Gaussian free-induction decay and its isotopic scaling

Problem 1. A frozen random shift

Lecturer: An electron spin with S_z = ±1/2 sits in a static magnetic field along z. The nuclear spins around it add a shift δ, the Overhauser shift, to its precession frequency. In the frame rotating at the unshifted frequency the Hamiltonian is H = ħδS_z, so δ is an angular frequency. In each run we prepare (|↑⟩ + |↓⟩)/√2 and let it evolve freely for a time t. The shift is quasi-static: it is constant during a run and varies between runs with the Gaussian distribution

P(δ) = exp[−δ²/(2σ²)] / (σ√(2π)).

The coherence envelope W(t) of this free-induction decay is the ↑↓ element of the run-averaged density matrix, divided by its initial value. Find W(t) and the time T₂* at which it falls to 1/e.

Solution

Student: The two amplitudes pick up the factors exp(−iδt/2) and exp(+iδt/2), so the ↑↓ element is multiplied by exp(−iδt). That has modulus 1. I see nothing that decays.

Lecturer: Within one run nothing does. The average over runs adds phase factors that point in different directions:

W(t) = ∫ P(δ) exp(−iδt) dδ.   (1)

The Gaussian obeys δP = −σ² dP/dδ. Differentiate (1) with respect to t, insert this, and integrate by parts. The boundary terms vanish with P, which leaves

dW/dt = iσ² ∫ (dP/dδ) exp(−iδt) dδ = −σ²tW.

With W(0) = 1 the solution is

W(t) = exp(−σ²t²/2) = exp[−(t/T₂*)²],   T₂* = √2/σ.   (2)

Student: The rms phase is σt, which reaches one radian at t = 1/σ. Why carry the √2?

Lecturer: At that time W is exp(−1/2), while our definition asks for σ²t²/2 = 1. The factor also depends on how the width is quoted. For an energy width σ_E = ħσ, or an ordinary frequency width σ_f = σ/(2π), the same time reads T₂* = √2 ħ/σ_E = 1/(√2 π σ_f).

Student: If each run is unitary, I should be able to undo the decay.

Lecturer: You can. An instantaneous π rotation about x at time t/2 exchanges ↑ and ↓. The phase gathered in the second half then cancels that of the first, whatever the value of δ, and the full coherence returns at time t. So T₂* measures the spread of the shift between runs.

Problem 2. How frozen is frozen?

Student: I object to the premise. A shift that differs between runs has to move at some time.

Lecturer: Then let it move. Take δ(t) to be a stationary Gaussian process with zero mean and correlation ⟨δ(t)δ(t′)⟩ = σ² exp(−|t − t′|/t_c), where the brackets denote the statistical average. Find the envelope, and find the conditions on the correlation time t_c under which (2) describes a record of runs of total duration D.

Solution

Student: The phase is now φ = ∫₀ᵗ δ(t′) dt′. It is linear in a Gaussian process, so it is Gaussian, and the integral of Problem 1 gives W = exp(−⟨φ²⟩/2). In the double integral for ⟨φ²⟩ I use the time difference u as a variable:

⟨φ²⟩ = 2σ² ∫₀ᵗ (t − u) exp(−u/t_c) du = 2σ²t_c² g(t/t_c),   (3)

with g(y) = y − 1 + exp(−y). That does not look like (2).

Lecturer: Taylor's theorem with remainder gives, for y ≥ 0,

y²/2 − y³/6 ≤ g(y) ≤ y²/2.

The exponent ⟨φ²⟩/2 therefore lies below σ²t²/2 by a fraction of at most t/(3t_c). For t ≪ t_c you recover (2).

Student: Then an infinite t_c would be best. But with that, every run in my record has the same shift and the average does not decay.

Lecturer: That is why D enters. The time average of δ over the record is φ(D)/D. By (3), the mean square deviation of δ from this average has the expectation

σ² − ⟨φ(D)²⟩/D² = σ² [1 − 2g(y)/y²],   y = D/t_c.

The lower bound on g shows that a short record contains, in expectation, at most the variance σ²D/(3t_c). The bound g(y) ≤ y shows that a long one contains, in expectation, at least σ²(1 − 2t_c/D). Quasi-static, with the full σ, thus means t ≪ t_c ≪ D.

Problem 3. From nuclear spins to a Gaussian

Lecturer: Now build the shift from a fixed set of nuclei of spin 1/2. Take the hyperfine Hamiltonian to be

H = Σ_k ħa_k S_z I_kz,

with couplings a_k in angular frequency and nuclear spin components I_kz. This model contains no terms that flip a spin during a run. Over the runs, the eigenvalues m_k = ±1/2 of the I_kz are independent, with both signs equally likely. Find W(t) and bound its distance from a Gaussian.

Solution

Student: Each m_k is conserved, so δ = Σ a_k m_k is constant in a run. Its mean is zero. The cross terms in its square average to zero and m_k² = 1/4, so

σ² = (1/4) Σ a_k².   (4)

Independence factorises the average of exp(−iδt), and each nucleus contributes the mean of exp(−ia_k t/2) and exp(+ia_k t/2):

W(t) = Π cos x_k,   x_k = a_k t/2.   (5)

For one nucleus this is a cosine that oscillates forever. Nothing here is Gaussian.

Lecturer: Compare each factor with exp(−x_k²/2), since by (4) the product of those is exp(−σ²t²/2). Taylor's theorem gives, for every real x,

0 ≤ cos x − (1 − x²/2) ≤ x⁴/24,
0 ≤ exp(−x²/2) − (1 − x²/2) ≤ x⁴/8.

The two factors therefore differ by at most x⁴/8. Now replace the factors of one product by those of the other, one at a time. All have modulus at most 1, so each replacement changes the product by no more than the difference of the two factors. The products then differ by at most Σ x_k⁴/8.

Define the reduced time τ = t/T₂*, with T₂* = √2/σ, and the effective number of nuclei

M = (Σ a_k²)² / Σ a_k⁴.

Then Σ x_k² = 2τ² and Σ x_k⁴ = 4τ⁴/M, so that

|W − exp(−τ²)| ≤ τ⁴/(2M).   (6)

Student: So having many nuclei is not enough. One strong coupling could dominate both sums and hold M near 1.

Lecturer: Correct. With a_max the largest coupling in magnitude, Σ a_k⁴ ≤ a_max² Σ a_k², and so M ≥ Σ a_k²/a_max². "Many weakly coupled nuclei" means that each nucleus supplies a small share of the variance. Then M is large, and (6) forces the Gaussian shape at any fixed τ.

Student: Take M equal couplings a. At t = 2π/a every cosine is −1 and |W| is back at 1. That contradicts a Gaussian.

Lecturer: It does not contradict (6). Here T₂* = √(8/M)/a, so your revival comes at τ = π√(M/2), where the bound equals π⁴M/8 and exceeds 1. As M grows, the revival moves out to ever larger multiples of T₂*.

Problem 4. Diluting the spins

Lecturer: Let each lattice site j hold a nucleus of spin 1/2 with probability p, the isotopic fraction, and a spinless nucleus otherwise. The sites are filled independently, and the placement is fixed for a given dot. A spin on site j has the coupling a_j, which we take to be independent of p. Define the sums over all sites

Q₂ = Σ a_j²,   Q₄ = Σ a_j⁴,   N₄ = Q₂²/Q₄.

Find how the dephasing time depends on p, and how much it varies among dots.

Solution

Student: The number of spins is proportional to p, so the shift is too. I expect T₂* to go as 1/p.

Lecturer: Your argument holds for the shift of fully aligned nuclei, whose mean over placements is (p/2) Σ a_j. A shift that is the same in every run multiplies W by a phase factor and leaves its modulus alone. The decay comes from the random signs, and for those it is the variances that add. Let ξ_j be 1 if site j holds a spin and 0 if it does not. For one dot, (4) becomes

σ_dot² = (1/4) Σ ξ_j a_j².

The mean of ξ_j over dots is p, so the mean of σ_dot² is σ_p² = pQ₂/4. Define the dephasing time at fraction p by this mean variance:

T₂*(p) = √2/σ_p = √(8/(pQ₂)).   (7)

The variance is proportional to p, so the time is proportional to p^(−1/2). To double it you must divide p by 4.

Student: You averaged over dots, but I have one dot. Its time is T_dot = √2/σ_dot, and that depends on where its nuclei happen to sit.

Lecturer: Then compute the scatter. Since ξ_j² = ξ_j, the variance of ξ_j is p(1 − p). The sites are independent, so the variance of σ_dot² among dots is p(1 − p)Q₄/16. Dividing its square root by σ_p² gives the relative standard deviation

s = √[(1 − p)/(pN₄)].   (8)

By Chebyshev's inequality, the probability that σ_dot²/σ_p² differs from 1 by more than η is at most s²/η². Also T_dot/T₂*(p) = σ_p/σ_dot. For pN₄ ≫ 1, therefore, a randomly chosen dot has a time close to (7) with high probability.

Problem 5. How far can the dilution go?

Student: Equation (7) promises any time I like if I make p small enough. But the Gaussian needed many nuclei, and I am removing them.

Lecturer: Make that quantitative. From here on let τ = t/T₂*(p). Bound the departure of a single dot from its own Gaussian, averaged over dots. Then find the envelope W_av averaged over dots, and bound its distance from exp(−τ²) for p ≤ 1/3.

Solution

Student: With x_j = a_j t/2 on every site, (7) gives

Σ x_j² = 2τ²/p,   Σ x_j⁴ = 4τ⁴/(p²N₄).

By Problem 3, one dot departs from its own Gaussian by at most Σ ξ_j x_j⁴/8. The mean of that over dots is τ⁴/(2pN₄). For the averaged envelope, each site contributes 1 if it has no spin and cos x_j if it has one, so

W_av(t) = Π (1 − p + p cos x_j).   (9)

Lecturer: Compare each factor with exp(−px_j²/2), whose product over sites is exp(−τ²). Both lie above 1 − px_j²/2, the first by at most px_j⁴/24 and the second by at most p²x_j⁴/8. For p ≤ 1/3 the second margin does not exceed the first, so the factors differ by at most px_j⁴/24. Replacing them one at a time gives

|W_av − exp(−τ²)| ≤ ετ⁴,   ε = 1/(6pN₄).   (10)

The single number pN₄ thus controls the shape for one dot, the shape of the average and the scatter (8).

Student: A bound that becomes loose does not show that the law fails.

Lecturer: Then take N sites of equal coupling, for which N₄ = N. Every factor in (9) is at least 1 − 2p, so Bernoulli's inequality gives

W_av ≥ (1 − 2p)^N ≥ 1 − 2pN.

For pN < 1/4 the averaged envelope stays above 1/2 at all times. It has no 1/e time, although (7) still returns a number. The reason is that the fraction (1 − p)^N of the dots, which exceeds 3/4, contains no nuclear spin at all. We therefore keep pN₄ ≫ 1 as a premise of the p^(−1/2) law.

Problem 6. The couplings in a quantum dot

Lecturer: Let the electron have the probability density f, normalised to 1, in a lattice with n₀ sites per volume. Take the contact coupling

ħa_j = A f(site j)/n₀,

where A is an energy. Treat f as smooth on the scale of the site spacing, and replace sums over sites by n₀ times integrals over volume. Then Σ ħa_j = A, so A is the total coupling when every site holds a spin. For the ground state of a harmonic lateral potential in a well of width L with impenetrable walls,

f = [exp(−r²/ℓ²)/(πℓ²)] · (2/L) cos²(πz/L),   |z| ≤ L/2,

and f = 0 outside. Here r is the distance from the dot's axis, z is the coordinate across the well and ℓ is the lateral radius. Find T₂*(p) and N₄.

Solution

Student: The integrals separate. The lateral factor gives 1/(2πℓ²) when squared and 1/(4π³ℓ⁶) in the fourth power. Across the well, cos⁴ has the mean 3/8 and cos⁸ has the mean 35/128, so the vertical factor gives 3/(2L) and 35/(8L³). Hence

∫ f² dV = 3/(4πℓ²L),   ∫ f⁴ dV = 35/(32π³ℓ⁶L³).

Then Q₂ = A²/(ħ²N₂), with the effective number of sites

N₂ = n₀ / ∫ f² dV = (4π/3) n₀ℓ²L,

and the other count is

N₄ = n₀ (∫ f² dV)² / ∫ f⁴ dV = (18π/35) n₀ℓ²L = (27/70) N₂.

Inserting Q₂ in (7),

T₂*(p) = (2√2 ħ/A) √(N₂/p).   (11)

This says that a larger dot, with more nuclei in it, dephases more slowly. Yet in Problem 4 more nuclei made the decay faster.

Lecturer: There you added spins at fixed couplings. Here you spread one electron over more sites, so each coupling falls as 1/N₂. The variance is a sum of about pN₂ terms, each of order A²/(ħN₂)², and so it goes as p/N₂.

Student: I distrust the smooth density. If the electron is an equal superposition of two valleys, with wave numbers ±k across the well, f acquires a factor 2cos²(kz + φ₀) with some phase φ₀.

Lecturer: Suppose the sites sample the phase of that factor uniformly and independently of the envelope. The factor has the mean 1, its square has the mean 3/2 and its fourth power has the mean 35/8. The normalisation is unchanged, T₂*(p) is multiplied by √(2/3), and N₄ by (3/2)²/(35/8) = 18/35. The exponent of p is unchanged, because (7) holds for any set of couplings that does not depend on p.

Problem 7. A Si/SiGe dot with 50 ppm of ²⁹Si

Lecturer: The well of a Si/SiGe dot contains 50 ppm of ²⁹Si. We model it with the smooth density of Problem 6, assuming spin 1/2 for ²⁹Si and no spin for the other nuclei in the well. The assumed parameters are n₀ = 5 × 10²² cm⁻³, A = 4 µeV, ℓ = 20 nm and L = 8 nm, so the results belong to this model dot.

(a) Find T₂* and test the Gaussian shape.
(b) Find the scatter among dots, and compare with 800 ppm and 5 ppm.
(c) Test the quasi-static premise for an assumed correlation time t_c = 1 s and a record of D = 100 s.
(d) Represent nuclear spins in the SiGe barriers by an additional, independent, quasi-static Gaussian shift. Assume that it does not depend on p and that by itself it would give a dephasing time T_b = 100 µs. Find the combined time.

Solution

Student: For (a), the dot covers N₂ = 6.70 × 10⁵ sites, and pN₂ = 33.5 of them hold a spin on average. The width of the shift is

σ_p = (A/(2ħ)) √(p/N₂) = 2.62 × 10⁴ rad/s,

or σ_p/(2π) = 4.18 kHz. Equation (11) gives

T₂* = 53.9 µs.

But the count that controls the shape is pN₄ = 12.9. I would not call that many.

Lecturer: Let (10) decide. It gives ε = 0.0129, so up to t = T₂* the averaged envelope lies within that distance of the Gaussian. Solving exp(−τ²) ∓ ετ⁴ = 1/e places its first passage through 1/e between 53.0 µs and 54.9 µs. We can also evaluate (9) directly, writing its logarithm as n₀ ∫ ln(1 − p + p cos x) dV with x = Aft/(2ħn₀). At t = T₂* numerical integration gives W_av = 0.373, against 1/e = 0.368. With the valley factor of Problem 6 included, the time (11) would become 44.0 µs.

Student: For (b), equations (8), (10) and (11) give:

At 800 ppm: T₂* = 13.5 µs, pN₄ = 207, s = 0.070, ε = 8.1 × 10⁻⁴.
At 50 ppm: T₂* = 53.9 µs, pN₄ = 12.9, s = 0.28, ε = 0.013.
At 5 ppm: T₂* = 170 µs, pN₄ = 1.29, s = 0.88, ε = 0.13.

So a nearly Gaussian average does not make the dots alike.

Lecturer: It does not, because ε falls as 1/(pN₄) while s falls as its square root. At 50 ppm, a dot whose variance lies one standard deviation above the mean has T_dot = T₂*/√(1 + s) = 47.7 µs. One standard deviation below, it has T₂*/√(1 − s) = 63.4 µs. At 5 ppm the standard deviation of σ_dot² exceeds four fifths of its mean, and the premise pN₄ ≫ 1 is lost.

Student: For (c), Problem 2 says that drift lowers the exponent at t = T₂* by a fraction of at most T₂*/(3t_c) = 1.8 × 10⁻⁵. The record contains, in expectation, at least the fraction 1 − 2t_c/D = 0.98 of the variance. Both conditions are met. For (d), I would add the rates 1/T₂* and 1/T_b.

Lecturer: Independent shifts multiply their envelopes. Take the Gaussian (2) for each. The exponents are quadratic in t, so it is the squared rates that add:

1/T_tot² = 1/T₂*(p)² + 1/T_b².

The first term is proportional to p and the second is constant. Differentiating gives the local exponent

d ln T_tot / d ln p = −(1/2) T_tot²/T₂*(p)²,

which is −0.387 at 50 ppm. The two terms are equal at 14.5 ppm, and T_tot stays below T_b however small p is made.

The plot below shows T₂*(p) from (11) and T_tot against p on logarithmic axes, for our model dot with T_b = 100 µs held fixed. The well alone gives a straight line of slope −1/2, which T_tot follows at large p before it bends over toward T_b. Both curves assume pN₄ ≫ 1, so near and below the mark pN₄ = 1, at 3.9 ppm, they only continue the formulas and need not give the 1/e time.

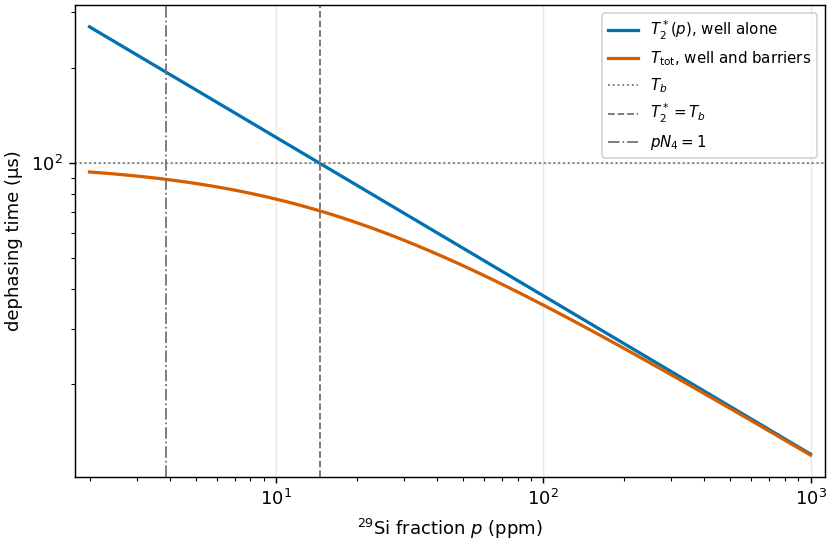

Student: Then going from 800 ppm to 50 ppm lengthens the time by a factor of 4.0 for the well alone, but by 3.6 with the barriers.

Lecturer: Yes. Averaged over placements of the nuclei in the model dot at 50 ppm, the envelope due to the well is exp[−(t/T₂*)²], within the bound (10), with T₂* = 53.9 µs. This is the time that scales as p^(−1/2). With the assumed barrier shift the averaged envelope lies within the same bound of a Gaussian whose 1/e time is T_tot = 47.4 µs.